## Spin-flip tunnelling and the exchange splitting of a hole double dot

**Problem.** Show where spin-conserving tunnelling enters the exchange splitting $J$ and the (0,2) weight $w$ near the (1,1)–(0,2) transition. Derive the first correction from spin-flip tunnelling and evaluate it for a model germanium hole double dot.

**Premises.** Each dot has one Kramers doublet, called spin. The (0,2) singlet $S_{02}$ has energy $-\varepsilon$, so positive detuning favours (0,2). The (1,1) states $S,T_0,T_\pm$ have energies $0,0,\pm Z$, where $Z=g\mu_BB$, with the same $g$ and quantisation axis $z$ in both dots. Tunnelling elements are independent of $\varepsilon$ and $B$. The level evolving from the lower singlet lies $J$ below $T_0$.

**(a) Where the assumption enters**

Spin conservation decouples the triplets from $S_{02}$, leaving a two-level problem with $\langle S|H|S_{02}\rangle=t$. Its eigenvalue $-J_0$ obeys $J_0-\varepsilon=t^2/J_0$, and its amplitude ratio $S:S_{02}$ is $-t/J_0$. Hence

$$J_0=\frac{\varepsilon}{2}+\sqrt{\frac{\varepsilon^2}{4}+t^2},\qquad w_0=\frac{J_0^2}{J_0^2+t^2}=\frac{dJ_0}{d\varepsilon}.\tag{1}$$

**(b) Dropping the assumption**

Let spin–orbit coupling rotate the tunnelling spin about an axis $y$ perpendicular to $z$: $t\to t+it_f\sigma_y$, with $t$ fixed and $t_f$ real. Then $S_{02}$ couples to

$$t\,|S\rangle+\frac{t_f}{\sqrt2}\left(|T_+\rangle+|T_-\rangle\right),$$

and $T_0$ stays at zero energy. For eigenvalue $-J$ and unit $S_{02}$ amplitude, the $S$ amplitude is $-t/J$ and the $T_\pm$ amplitudes are $-t_f/[\sqrt2(J\pm Z)]$. The $S_{02}$ row of the eigenvalue equation gives

$$\varepsilon=J-\frac{t^2}{J}-\frac{t_f^2J}{J^2-Z^2},\tag{2}$$

and normalisation gives

$$\frac1w=1+\frac{t^2}{J^2}+\frac{t_f^2(J^2+Z^2)}{(J^2-Z^2)^2}=\frac{d\varepsilon}{dJ}.\tag{3}$$

Thus $w=dJ/d\varepsilon$ survives, whereas $J^2/(J^2+t^2)$ overestimates $w$.

Put $J=J_0+\delta J$ in (2) at fixed $\varepsilon$. To first order in $t_f^2$,

$$\boxed{\frac{\delta J}{J_0}=\frac{w_0\,t_f^2}{J_0^2-Z^2}}\tag{4}$$

Differentiating $\delta J$ with $d/d\varepsilon=w_0\,d/dJ_0$ gives

$$\boxed{\frac{\delta w}{w_0}=\frac{\delta J}{J_0}\left[3-2w_0-\frac{2J_0^2}{J_0^2-Z^2}\right]}\tag{5}$$

The expansion requires $|\delta J|\ll J_0$ and $|\delta J|\ll|J_0-Z|$, which excludes the $S$–$T_-$ crossing at $Z=J_0$. The splitting increases for $Z<J_0$ and decreases for $Z>J_0$. At $Z=0$, (2) and (3) reproduce (1) with $t^2\to t^2+t_f^2$.

**(c) Size in the model germanium dot**

Assume $t=$ 0.02 meV, $t_f=$ 0.004 meV and $g=$ 0.3; the results belong to this model. At $\varepsilon=$ −0.4 meV, (1) gives $J_0=$ 0.998 μeV and $w_0=$ 0.248 %. The excluded crossing lies at $B=$ 0.057 T.

The table compares (4) and (5) with numerical diagonalisation, whose $J$ is inserted in (3) to obtain $w$. Entries are relative changes in percent.

| $B$ (T) | $\delta J/J_0$, (4) | $\delta J/J_0$, numerical | $\delta w/w_0$, (5) | $\delta w/w_0$, numerical |
|---|---|---|---|---|
| 0 | 3.99 | 3.99 | 3.97 | 3.97 |
| 0.1 | -1.97 | -1.86 | -7.82 | -7.01 |
| 0.3 | -0.15 | -0.15 | -0.47 | -0.46 |

At 0.1 T the first correction lowers $J$ by 2.0 %. It lowers $w$, and with it the detuning sensitivity $dJ/d\varepsilon$, by 7.8 %, about four times as much. At 0.3 T both corrections are below one percent.

The relative reduction of $w$ stays well above that of $J$ at every field shown, and both fall as $B$ moves up from the $S$–$T_-$ crossing at 0.057 T. The curves compare (4) and (5) with numerical diagonalisation at $\varepsilon=$ −0.4 meV, $t=$ 0.02 meV, $t_f=$ 0.004 meV and $g=$ 0.3. The first-order results overestimate both reductions near the crossing and merge with the numerical ones at higher field.

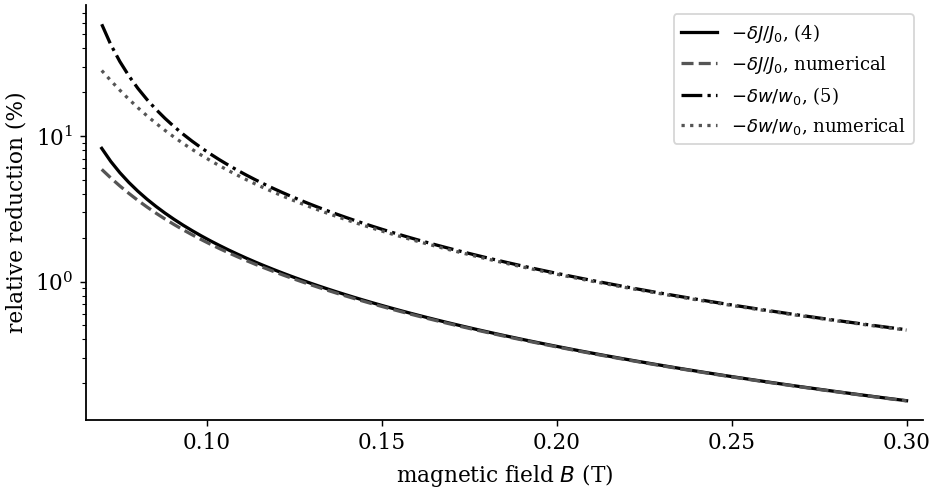

